# Polarisation factor behind a crystal monochromator

Dear colleague,

At a given scattering angle $2\theta$, the polarisation factor of your sample reflections depends on two things: how strongly the monochromator polarises the beam, and how the sample's scattering plane is turned against the monochromator's. I derive it first for any polarised beam, then for a beam reflected by a crystal, and end with your Ge 111 Johansson monochromator.

## Premises and conventions

1. The beam at the sample is represented by its central ray, with unit direction $\hat{\mathbf k}$ and one wavelength. The diffracted ray has unit direction $\hat{\mathbf k}'$, and $2\theta$ is the angle between the two.
2. Each electron acquires a dipole moment parallel to the electric field that drives it, and the atomic scattering factors are scalars.
3. The sample scatters kinematically: each ray is scattered once.
4. The detector accepts both final polarisations equally.
5. The source in front of the monochromator is unpolarised. The monochromator reflects the field component normal to its scattering plane ($\sigma$) and the component in that plane ($\pi$) without mixing them.

The factor $P$ refers to the intensity that falls on the sample, and it is normalised to $P=1$ at $2\theta=0$.

## One formula for any beam

A dipole driven by the field $\mathbf E$ radiates along $\hat{\mathbf k}'$ the part of its field that is transverse to $\hat{\mathbf k}'$:

$$\mathbf E'\propto \mathbf E-\hat{\mathbf k}'(\hat{\mathbf k}'\cdot\mathbf E),\qquad |\mathbf E'|^2\propto|\mathbf E|^2-|\hat{\mathbf k}'\cdot\mathbf E|^2 .$$

By premises 2 and 3, all electrons in the sample share this vector factor. It therefore multiplies the integrated intensity as a whole. Describe the beam by the matrix

$$J_{ij}=\frac{\langle E_iE_j^*\rangle}{\langle|\mathbf E|^2\rangle},\qquad \operatorname{Tr}J=1 .$$

Averaging the squared field then gives

$$P=1-\sum_{ij}\hat k'_i\,J_{ij}\,\hat k'_j. \tag{1}$$

The matrix $J$ is Hermitian, so its imaginary part is antisymmetric. It cancels in the double sum because $\hat{\mathbf k}'$ is real. A circular component of the polarisation thus leaves $P$ unchanged.

## A polarised source

The real part of $J$ is symmetric, so there are two perpendicular axes, both normal to $\hat{\mathbf k}$, in which it is diagonal. Call its eigenvalues $(1+\tau)/2$ and $(1-\tau)/2$ with $0\le\tau\le1$. The first belongs to the dominant electric vector, and $\tau$ is the degree of linear polarisation.

Let $\varphi$ be the angle from the dominant electric vector to the sample's scattering plane, measured about the beam. In the two axes and along the beam, the diffracted direction has the components

$$\hat{\mathbf k}'=(\sin2\theta\cos\varphi,\ \sin2\theta\sin\varphi,\ \cos2\theta).$$

Equation (1) becomes

$$P=1-\tfrac12\sin^22\theta\,\big[(1+\tau)\cos^2\varphi+(1-\tau)\sin^2\varphi\big]
=1-\tfrac12\sin^22\theta\,(1+\tau\cos2\varphi).$$

Since $1-\tfrac12\sin^22\theta=\tfrac12(1+\cos^22\theta)$,

$$\boxed{P=\tfrac12\big[1+\cos^22\theta-\tau\cos2\varphi\,\sin^22\theta\big]} \tag{2}$$

For $\tau=1$ and $\varphi=0$ the electric vector lies in the scattering plane and $P=\cos^22\theta$. For $\tau=1$ and $\varphi=\pi/2$ it is normal to that plane and $P=1$.

## A crystal monochromator

Let $\hat{\boldsymbol\sigma}_M$ be the unit normal to the monochromator's scattering plane. Let $\hat{\boldsymbol\pi}_M$ be the unit vector in that plane that is perpendicular to $\hat{\mathbf k}$. The unpolarised source supplies equal, uncorrelated energies in the two components. The monochromator does not mix them, so they stay uncorrelated. If it passes the energies in the ratio $\pi:\sigma=K:1$, then in the axes $(\hat{\boldsymbol\sigma}_M,\hat{\boldsymbol\pi}_M)$

$$J=\frac1{1+K}\begin{pmatrix}1&0\\0&K\end{pmatrix}.$$

Let $\rho$ be the angle between the two scattering planes. The in-plane transverse direction of the sample is $-\sin\rho\,\hat{\boldsymbol\sigma}_M+\cos\rho\,\hat{\boldsymbol\pi}_M$, so

$$\hat{\mathbf k}'=\sin2\theta\,(-\sin\rho\,\hat{\boldsymbol\sigma}_M+\cos\rho\,\hat{\boldsymbol\pi}_M)+\cos2\theta\,\hat{\mathbf k}.$$

Equation (1) now reads

$$P=\frac{(1-\sin^22\theta\sin^2\rho)+K(1-\sin^22\theta\cos^2\rho)}{1+K}.$$

Replace $\sin^22\theta$ by $1-\cos^22\theta$. The first bracket becomes $\cos^2\rho+\sin^2\rho\cos^22\theta$, and the second becomes $\sin^2\rho+\cos^2\rho\cos^22\theta$. Collecting terms,

$$\boxed{P=\frac{(K\cos^2\rho+\sin^2\rho)\cos^22\theta+K\sin^2\rho+\cos^2\rho}{1+K}} \tag{3}$$

Equations (2) and (3) agree. For $K\le1$ the dominant electric vector is $\hat{\boldsymbol\sigma}_M$, the eigenvalues give $\tau=(1-K)/(1+K)$, and $\varphi$ and $\rho$ are related by $\cos2\varphi=-\cos2\rho$. The sign changes because $\varphi$ starts from the electric vector, while $\rho$ starts from the plane normal to it.

## The value of K in two limits

**Ideally mosaic crystal.** Here the monochromator itself scatters kinematically, without extinction, and absorption is the same for both components. Apply the dipole rule to it. A $\sigma$ field is normal to the outgoing ray and keeps the factor 1. A $\pi$ field has the component $\sin2\theta_M$ along the outgoing ray and keeps $1-\sin^22\theta_M$. All other factors cancel in the ratio, hence

$$K=\cos^22\theta_M .$$

**Flat perfect crystal.** Take a thick, centrosymmetric, non-absorbing crystal in symmetric reflection from its surface. The incident and reflected amplitudes $D_0$ and $D_h$ exchange energy with depth $z$ according to the two-beam equations

$$\frac{dD_0}{dz}=i(\delta D_0+\kappa C D_h),\qquad \frac{dD_h}{dz}=-i(\delta D_h+\kappa C D_0).$$

Here $\delta=g\alpha$ is proportional to the angular deviation $\alpha$ from the centre of the reflection. The constants $g$ and $\kappa$ are positive and do not depend on polarisation. The factor $C$ is the projection of one wave's polarisation vector on the other's: $C=1$ for $\sigma$ and $C=\cos2\theta_M$ for $\pi$. The ratio $X=D_h/D_0$ obeys

$$\frac{dX}{dz}=-i\big[\kappa C(1+X^2)+2\delta X\big].$$

Removing a surface layer from a semi-infinite crystal leaves the same crystal, so $X$ does not depend on $z$. With $y=\delta/(\kappa C)$ this requires

$$X^2+2yX+1=0,\qquad X=-y\pm\sqrt{y^2-1}.$$

For $|y|\le1$ both roots have modulus 1 and reflection is total. For $|y|>1$ the roots are real with product 1. No energy enters from below, so $|D_0|^2\ge|D_h|^2$, which selects the smaller root. The reflectivity is then $(|y|-\sqrt{y^2-1})^2$.

Let the incident intensity be uniform in $\alpha$ over the whole reflection. Since $d\alpha=(\kappa|C|/g)\,dy$ for increasing $\alpha$ and $|y|$, the reflected energy is proportional to

$$\int|X|^2\,d\alpha=\frac{\kappa|C|}{g}\Big[2+2\int_1^\infty\big(y-\sqrt{y^2-1}\big)^2dy\Big]=\frac{8}{3}\,\frac{\kappa|C|}{g}.$$

The substitution $y=\cosh t$ turns the remaining integral into $\int_0^\infty e^{-2t}\sinh t\,dt=\tfrac13$. The $\pi$ to $\sigma$ ratio is therefore

$$K=|\cos2\theta_M| .$$

The kinematic energy goes with $C^2$ and the dynamical one with $|C|$, because in the second case the coupling sets the width of a range in which reflection is total.

## How to measure K

Differentiating (3) gives

$$\frac{\partial P}{\partial K}=-\frac{\cos2\rho\,\sin^22\theta}{(1+K)^2}.$$

At $\rho=\pi/4$ the factor does not depend on $K$. At $\rho=0$ and $\rho=\pi/2$ it responds with opposite signs, so the ratio of these two settings reveals $K$. Turn the sample and detector as one rigid unit about the beam, with a uniform beam bathing the whole sample. In the central-ray description $P$ is then the factor that changes between the settings, and the ratio of integrated intensities is

$$r=\frac{P(\pi/2)}{P(0)}=\frac{K+\cos^22\theta}{1+K\cos^22\theta},
\qquad K=\frac{r-\cos^22\theta}{1-r\cos^22\theta}, \tag{4}$$

for any reflection with $\sin2\theta\ne0$.

## Your Ge 111 Johansson monochromator

In Johansson's geometry the lattice planes are bent about a point $N$ on the focal circle, and the surface is ground to the circle itself. At a surface point $A$ the plane normal runs along $AN$. For a source point $S$ on the circle, the inscribed-angle theorem makes the angle $SAN$ the same for every $A$ on the crystal's arc. One Bragg angle $\theta_M$ therefore serves the whole surface.

Bending makes $\delta$ depend on depth, so the argument for a constant $X$ no longer applies. I therefore leave $K$ free, take it as equal over the surface, and obtain it from (4).

Let the wavelength be 1.54 Å, and let the model crystal have an assumed cubic lattice parameter $a$ of 5.66 Å. With $d_{111}=a/\sqrt3$, Bragg's law gives

$$\sin\theta_M=\frac{\sqrt3\,\lambda}{2a},$$

so $2\theta_M$ is 27.26° and $\cos2\theta_M$ is 0.889.

Choose a sample reflection at $2\theta$ = 70°, and suppose that the two settings give an intensity ratio $r$ of 0.87. Equation (4) yields $K$ = 0.838. The table compares this illustrative reading with the two limits.

| Monochromator | $K$ | $\tau$ | $P(\rho=0)$ | $P(\rho=\pi/2)$ | $r$ |
|---|---|---|---|---|---|
| ideally mosaic | 0.790 | 0.117 | 0.610 | 0.507 | 0.830 |
| flat perfect | 0.889 | 0.0588 | 0.584 | 0.533 | 0.911 |
| from the reading | 0.838 | 0.0879 | 0.597 | 0.520 | 0.87 |

The value of $K$ from the reading lies between the two limits. For the coplanar setting, $\rho=0$, the factor to use is $P$ = 0.597. The unpolarised-beam factor $\tfrac12(1+\cos^22\theta)$ would be 0.558. Dividing an absolute integrated intensity by it, with all other factors known, would make $|F|^2$ too large by 7.0 percent.

The angle $\rho$ between the two scattering planes is varied in the plot of $P$ for the three values of $K$ in the table, with $2\theta$ fixed at 70°. All three curves cross the unpolarised-beam factor at $\rho=\pi/4$, lying above it at smaller $\rho$ and below it at larger $\rho$. The ideally mosaic crystal gives the largest departure and the flat perfect crystal the smallest.

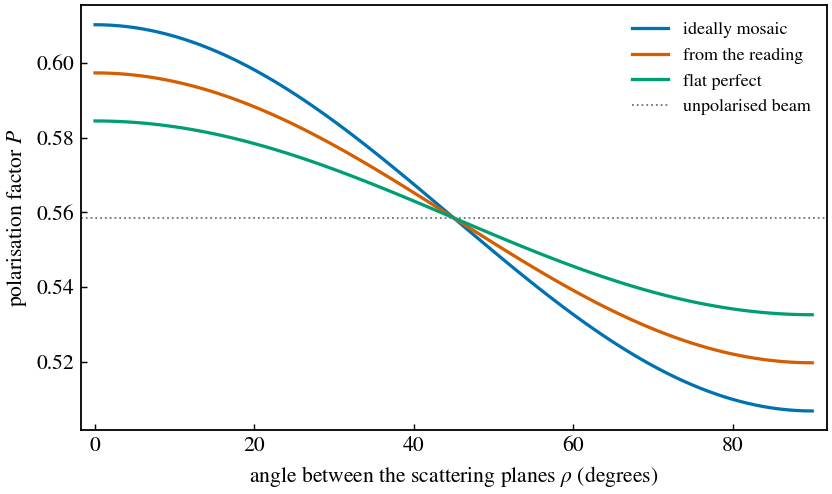

